# Ramsey decay under 1/f frequency noise: limits and scaling

## Conventions and the integral

I take a spin qubit in silicon whose angular frequency deviates from its reference by $\delta\omega(t)$, a stationary Gaussian process of zero mean. The spectrum is two-sided in angular frequency,

$$S(\omega)=\int_{-\infty}^{\infty}\langle\delta\omega(0)\,\delta\omega(\tau)\rangle e^{i\omega\tau}d\tau,\qquad \langle\delta\omega^2\rangle=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}S(\omega).$$

The noise model is $S=A/|\omega|$ for $|\omega|>\omega_1$ and zero below. The two $\pi/2$ pulses are instantaneous and a time $t$ apart, and pure dephasing is the one decay channel in the model. The phase is $\varphi=\int_0^t\delta\omega\,dt'$. Its Gaussian average gives the coherence

$$W(t)=|\langle e^{i\varphi}\rangle|=e^{-\chi},\qquad \chi=\tfrac12\langle\varphi^2\rangle .$$

Free evolution has the filter $|\int_0^t e^{i\omega t'}dt'|^2=4\sin^2(\omega t/2)/\omega^2=2(1-\cos\omega t)/\omega^2$. The two signs of $\omega$ contribute equally, so with $u=\omega t$

$$\chi=\frac{At^2}{2\pi}J(\omega_1t),\qquad J(x)=2\int_x^\infty\frac{1-\cos u}{u^3}\,du .$$

Two integrations by parts give

$$J(x)=\frac{1-\cos x}{x^2}+\frac{\sin x}{x}-\mathrm{Ci}(x),\qquad \mathrm{Ci}(x)=-\int_x^\infty\frac{\cos u}{u}du .$$

I can check the prefactor in the time domain. The correlation function is $C(\tau)=-(A/\pi)\,\mathrm{Ci}(\omega_1|\tau|)$, and $\chi=\int_0^t(t-\tau)C(\tau)\,d\tau$. This requires $J(x)=-2\int_0^1(1-v)\,\mathrm{Ci}(xv)\,dv$, which I confirmed numerically at $x=2$.

## Dimensional analysis

$S$ has the dimension of frequency squared times time, so $A$ has the dimension of frequency squared. Three quantities $A$, $t$, $\omega_1$ with one dimension between them leave two pure numbers:

$$x=\omega_1t,\qquad g=\frac{A}{\omega_1^2}.$$

In these variables

$$\chi=\frac{g}{2\pi}F(x),\qquad F(x)=x^2J(x)=1-\cos x+x\sin x-x^2\,\mathrm{Ci}(x).$$

The number $g$ multiplies $F$, while time enters through $x$. The exponent is unchanged under $t\to\lambda t$, $\omega_1\to\omega_1/\lambda$, $A\to A/\lambda^2$.

If $\omega_1$ could be dropped, dimensions would force $\chi=\text{const}\times At^2$. The integral for that constant diverges at its lower end, because $2(1-\cos u)/u^3\to1/u$. The cutoff must therefore survive, and the divergence fixes its form as a logarithm.

## Short times compared with the inverse cutoff

For $x\ll1$ I use $J'(x)=-2(1-\cos x)/x^3=-1/x+x/12+O(x^3)$. The integration constant comes from $\mathrm{Ci}(x)=\gamma+\ln x+O(x^2)$, with Euler's constant $\gamma=$ 0.5772. The other two terms of $J$ tend to $1/2$ and $1$. Hence

$$J(x)=\ln\frac1x+\frac32-\gamma+\frac{x^2}{24}+O(x^4),$$

and the leading form of the coherence is

$$W(t)=\exp\left\{-\frac{At^2}{2\pi}\left[\ln\frac1{\omega_1t}+\frac32-\gamma\right]\right\},\qquad \omega_1t\ll1 .$$

I write $\Lambda=\ln(1/\omega_1t)+3/2-\gamma$ for the bracket. Differentiating $\chi\propto At^2\Lambda$ gives three local exponents:

$$\frac{\partial\ln\chi}{\partial\ln A}=1,\qquad \frac{\partial\ln\chi}{\partial\ln t}=2-\frac1\Lambda,\qquad \frac{\partial\ln\chi}{\partial\ln\omega_1}=-\frac1\Lambda .$$

The decay approaches a Gaussian in $t$ as $\Lambda$ grows, and the correction to its exponent is $-1/\Lambda$. The same $1/\Lambda$ measures how strongly the cutoff acts.

## Long times compared with the inverse cutoff

For $x\gg1$ the constant part of the integrand gives $1/x^2$. Repeated integration by parts of the cosine part gives

$$J(x)=\frac1{x^2}+\frac{2\sin x}{x^3}-\frac{6\cos x}{x^4}+O(x^{-5}),\qquad F(x)=1+\frac{2\sin x}{x}+O(x^{-2}).$$

The exponent saturates:

$$\chi\to\frac{A}{2\pi\omega_1^2}=\frac{g}{2\pi}.$$

With no noise below $\omega_1$, the phase does not diffuse. Each retained component contributes a bounded oscillating phase, and the sum has a finite variance.

To place the crossover, I equate the two leading forms of $F$:

$$x^2\left(\ln\frac1x+\frac32-\gamma\right)=1 .$$

The left side rises from zero up to $x=e^{1-\gamma}$, and on that stretch it meets 1 once, at $x_\times=$ 1.10. So the change of regime in time lies at $t_\times=x_\times/\omega_1$. At fixed $t$ it lies at the cutoff $\omega_1=x_\times/t$.

## The maximum between the regimes

The approach to the plateau is not monotonic. From the closed form,

$$F'(x)=2xG(x),\qquad G(x)=\frac{\sin x}{x}-\mathrm{Ci}(x),\qquad G'(x)=-\frac{\sin x}{x^2}.$$

At a stationary point $\mathrm{Ci}(x)=\sin x/x$, and inserting this into $F$ leaves $F=1-\cos x$.

$G$ is monotonic between successive multiples of $\pi$. It is positive near zero, negative at $\pi$, positive at $2\pi$ and negative at $3\pi$. There is thus one stationary point in each of the first three intervals: a maximum, a minimum and a maximum. The first maximum is at

$x_m=$ 2.156, with $F_m=1-\cos x_m=$ 1.553.

The second maximum has $F=$ 1.225, which is lower. For $x\ge3\pi$ the second mean value theorem bounds the cosine integral by $2/x^3$, so $|F-1|\le4/x\le4/(3\pi)$. This is less than $F_m-1$. Therefore $F_m$ is the global maximum, and the coherence obeys

$$W(t)\ge\exp\left(-\frac{gF_m}{2\pi}\right)\quad\text{for all }t .$$

## Weak noise, strong noise and the threshold

I define $T_2^*$ as the first time at which $\chi=1$. The condition is $F(\omega_1T_2^*)=2\pi/g$, and it has a solution if and only if

$$g\ge g_c=\frac{2\pi}{F_m}.$$

The threshold value is $g_c=$ 4.05. Three ranges of noise strength follow.

**Weak noise, $g<g_c$.** The coherence never falls to $1/e$. For $g\ll1$ the expansion of the exponential gives $W=1-gF(x)/(2\pi)+O(g^2)$, with the long-time limit $1-g/(2\pi)$ to first order.

**Near the threshold, $g\ge g_c$.** At the maximum $F''(x_m)=2x_mG'(x_m)=-2\sin x_m/x_m$. The quadratic expansion of $F$ then gives

$$\omega_1T_2^*\simeq x_m-\sqrt{\frac{x_m}{\sin x_m}\left(F_m-\frac{2\pi}{g}\right)} .$$

The coherence time starts from the finite value $x_m/\omega_1$ and shortens with a square-root law. For $g_c<g<2\pi$ the plateau has $\chi=g/(2\pi)<1$, so the coherence drops below $1/e$ and later settles above it.

The passage through the threshold $g_c$ appears in the coherence $W=e^{-gF(x)/(2\pi)}$, plotted against $x=\omega_1t$ with $g$ held at 2, $g_c$, 5 and 20. The curve for $g_c$ just touches $1/e$ at its minimum, and the weaker noise stays above that level. For $g=$ 5 the coherence dips below $1/e$ and recovers, while for $g=$ 20 it stays below after the first crossing.

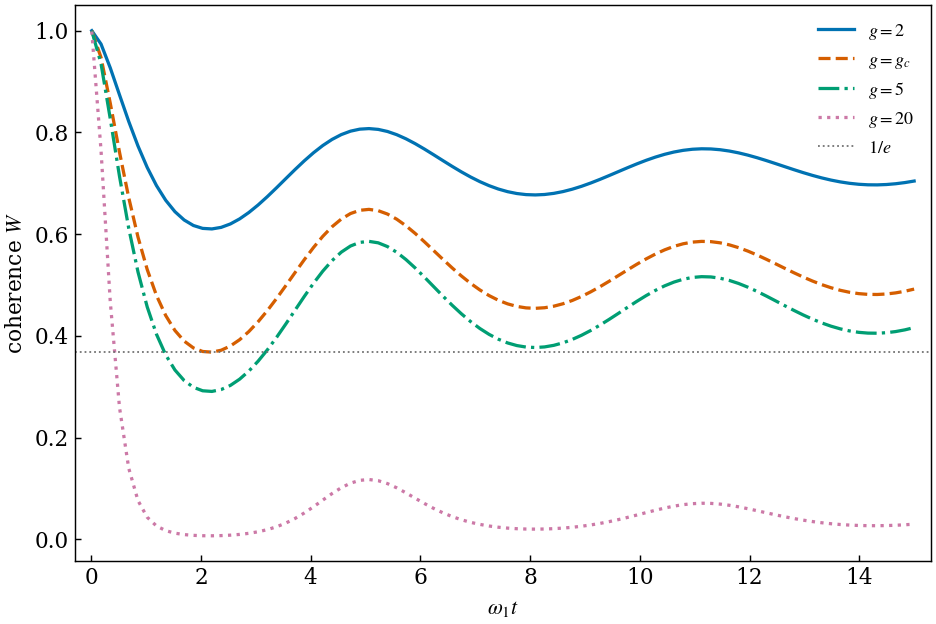

**Strong noise, $g\gg1$.** The solution moves to small $x$, where

$$T_2^*=\sqrt{\frac{2\pi}{A\Lambda}},\qquad \Lambda=\Lambda_0+\tfrac12\ln\Lambda,\qquad \Lambda_0=\frac32-\gamma+\frac12\ln\frac{g}{2\pi}.$$

The second relation comes from putting the first into the definition of $\Lambda$. I solve it for large $\Lambda_0$ by writing $\Lambda=\Lambda_0+\delta$. Then $\delta=\frac12\ln\Lambda_0+\frac12\ln(1+\delta/\Lambda_0)$, and so

$$\Lambda=\Lambda_0+\frac12\ln\Lambda_0+\frac{\ln\Lambda_0}{4\Lambda_0}+\dots$$

The response of the coherence time follows from $\chi=1$ and the local exponents above:

$$\frac{\partial\ln T_2^*}{\partial\ln A}=-\frac{\Lambda}{2\Lambda-1},\qquad \frac{\partial\ln T_2^*}{\partial\ln\omega_1}=\frac{1}{2\Lambda-1}.$$

For $\Lambda\to\infty$ the first tends to $-1/2$ and the second to zero. Reducing the noise amplitude $\sqrt A$ by a factor thus lengthens $T_2^*$ nearly in proportion, while raising the cutoff by the same factor acts through the small exponent $1/(2\Lambda-1)$.

## A high-frequency edge

I now let the noise also end above $\omega_2>\omega_1$. The missing part of the integral is $J(\omega_2t)$, so

$$\chi=\frac{At^2}{2\pi}\left[J(\omega_1t)-J(\omega_2t)\right].$$

There are two limits, both with $\omega_1t\ll1$.

- For $\omega_2t\ll1$ the logarithms of $t$ cancel:

$$\chi=\frac{At^2}{2\pi}\left[\ln\frac{\omega_2}{\omega_1}-\frac{(\omega_2^2-\omega_1^2)t^2}{24}+\dots\right].$$

The leading term is $\frac12\langle\delta\omega^2\rangle t^2$, the decay from a frequency that is constant during one shot.

- For $\omega_2t\gg1$ the upper edge changes $\chi$ by $-A/(2\pi\omega_2^2)$ to leading order, a shift that does not depend on $t$.

Equating $\ln(\omega_2/\omega_1)$ with $\Lambda$ places the crossover at $t_{\rm uv}=e^{3/2-\gamma}/\omega_2$. With both edges present, the logarithmic law therefore occupies the window $1/\omega_2\ll t\ll1/\omega_1$.

## What recalibration does to the lower cutoff

Let the qubit frequency be recalibrated at intervals $T_c$. A reference update is not literally a sharp spectral edge, so I derive the edge that it corresponds to.

I assume that each update returns, without estimation error, the mean frequency over the preceding interval $T_c$. A Ramsey shot of length $t\ll T_c$ starts at a time $s=rT_c$ after the update, with $0\le r\le1$. The relevant variance is that of the shot's mean frequency minus the reference.

I first keep a temporary cutoff $\omega_0$ and then send it to zero. In this limit

$$C(\tau)=-\frac A\pi\left[\gamma+\ln(\omega_0|\tau|)\right].$$

The weights of the shot and of the reference sum to zero, so all constants in $C$ cancel, including $\omega_0$. Three mean logarithms remain.

1. Two points in the same interval of length $\ell$ have the distance density $2(1-\tau/\ell)/\ell$. The mean of $\ln\tau$ is $\ln\ell-3/2$.
2. This applies to the shot with $\ell=t$ and to the reference with $\ell=T_c$.
3. Between shot and reference, for $t/T_c\to0$, the mean is $\int_0^1\ln[T_c(r+v)]\,dv=\ln T_c-1+h(r)$, where $h(r)=(1+r)\ln(1+r)-r\ln r$ and $h(0)=0$.

The variance is $A/\pi$ times $-(\ln t-\frac32)-(\ln T_c-\frac32)+2[\ln T_c-1+h(r)]$. Multiplying by $t^2/2$ gives

$$\chi=\frac{At^2}{2\pi}\left[\ln\frac{T_c}{t}+1+2h(r)\right].$$

Comparison with $\Lambda$ yields the equivalent sharp cutoff

$$\omega_{\rm eff}=\frac{1}{T_c}\exp\left[\frac12-\gamma-2h(r)\right].$$

Immediately after an update $\omega_{\rm eff}T_c=$ 0.926. At the end of the interval $h(1)=2\ln2$, and $\omega_{\rm eff}T_c=$ 0.0579. The bracket grows by $4\ln2$ between these two moments, because the reference ages. I checked both constants by integrating the corresponding filters over frequency.

This supports $\omega_1=1/T_c$ as a simple model choice for a fresh reference: its bracket differs from the derived one by $\gamma-1/2=$ 0.077.

## Numbers for the recalibrated qubit

The recalibration interval is $T_c=$ 0.1 s, and I set $\omega_1=1/T_c=$ 10 s⁻¹. The noise amplitude is an assumed parameter of the model qubit, $\sqrt A=$ 3 × 10⁴ s⁻¹.

For comparison with a one-sided spectrum in ordinary frequency, $S_f=A_f/f$ with $\langle\delta f^2\rangle=\int_0^\infty S_f\,df$, equality of the variances gives $A=4\pi^3A_f$. The assumed amplitude corresponds to $\sqrt{A_f}=$ 2690 Hz.

The derived quantities are:

| Quantity | Value |
|---|---|
| $g=A/\omega_1^2$ | 9.00 × 10⁶ |
| $\Lambda_0$ | 8.010 |
| $\Lambda$ from the three-term expansion | 9.116 |
| $\Lambda$ from the numerical root | 9.115 |
| $T_2^*$ | 27.7 µs |
| $\omega_1T_2^*$ | 2.77 × 10⁻⁴ |
| $\partial\ln\chi/\partial\ln t$ at $T_2^*$ | 1.89 |
| $\partial\ln T_2^*/\partial\ln\omega_1$ | 0.0580 |

Here $g$ is far above $g_c$ and $\omega_1T_2^*$ is below one thousandth, so the decay lies in the strong-noise, short-time regime. The first correction to the bracket, $x^2/24$, is 3.2 × 10⁻⁹ at $T_2^*$.

The regime change in time sits at $t_\times=$ 0.110 s. By then the sharp-cutoff model has $\chi$ of order $g/(2\pi)=$ 1.43 × 10⁶, and the coherence has vanished for any practical reading of the formula.

To see what the interval buys, I keep $A$ fixed and lengthen $T_c$, again with $\omega_1=1/T_c$:

| $T_c$ (s) | $\Lambda$ at $T_2^*$ | $T_2^*$ (µs) |
|---|---|---|
| 0.1 | 9.12 | 27.7 |
| 10 | 13.9 | 22.4 |
| 1000 | 18.7 | 19.3 |

Shortening the interval from 1000 s to 0.1 s multiplies $T_2^*$ by 1.43. The same gain would follow at fixed $T_c=$ 1000 s from dividing $\sqrt A$ by about this factor, up to the logarithmic correction.

The age of the reference also has a computable effect. With the derived recalibration bracket, a shot right after an update has $T_2^*=$ 27.6 µs, and a shot at the end of the interval has 24.0 µs.

For the upper edge I assume $\omega_2=$ 10⁷ s⁻¹. The crossover to the constant-frequency regime is then at $t_{\rm uv}=$ 0.252 µs, and the shift of $\chi$ at $T_2^*$ has magnitude 1.4 × 10⁻⁶.

Finally, the threshold $g_c$ translates into a cutoff. In the sharp-edge model the coherence stays above $1/e$ at all times if $1/\omega_1<\sqrt{g_c/A}=$ 67.1 µs. I do not read this as a recalibration interval, since the equivalence $\omega_{\rm eff}\propto1/T_c$ was derived for $t\ll T_c$, and at the threshold $\omega_1t$ is of order one.

## Summary of scalings

| Regime | Exponent $\chi$ | Leading correction |
|---|---|---|
| $\omega_2t\ll1$ | $(At^2/2\pi)\ln(\omega_2/\omega_1)$ | $-(\omega_2^2-\omega_1^2)t^2/24$ in the bracket |
| $1/\omega_2\ll t\ll1/\omega_1$ | $(At^2/2\pi)[\ln(1/\omega_1t)+3/2-\gamma]$ | $+\omega_1^2t^2/24-1/(\omega_2t)^2$ in the bracket |
| $\omega_1t\gg1$, $\omega_2\to\infty$ | $A/(2\pi\omega_1^2)$ | factor $1+2\sin(\omega_1t)/(\omega_1t)$ |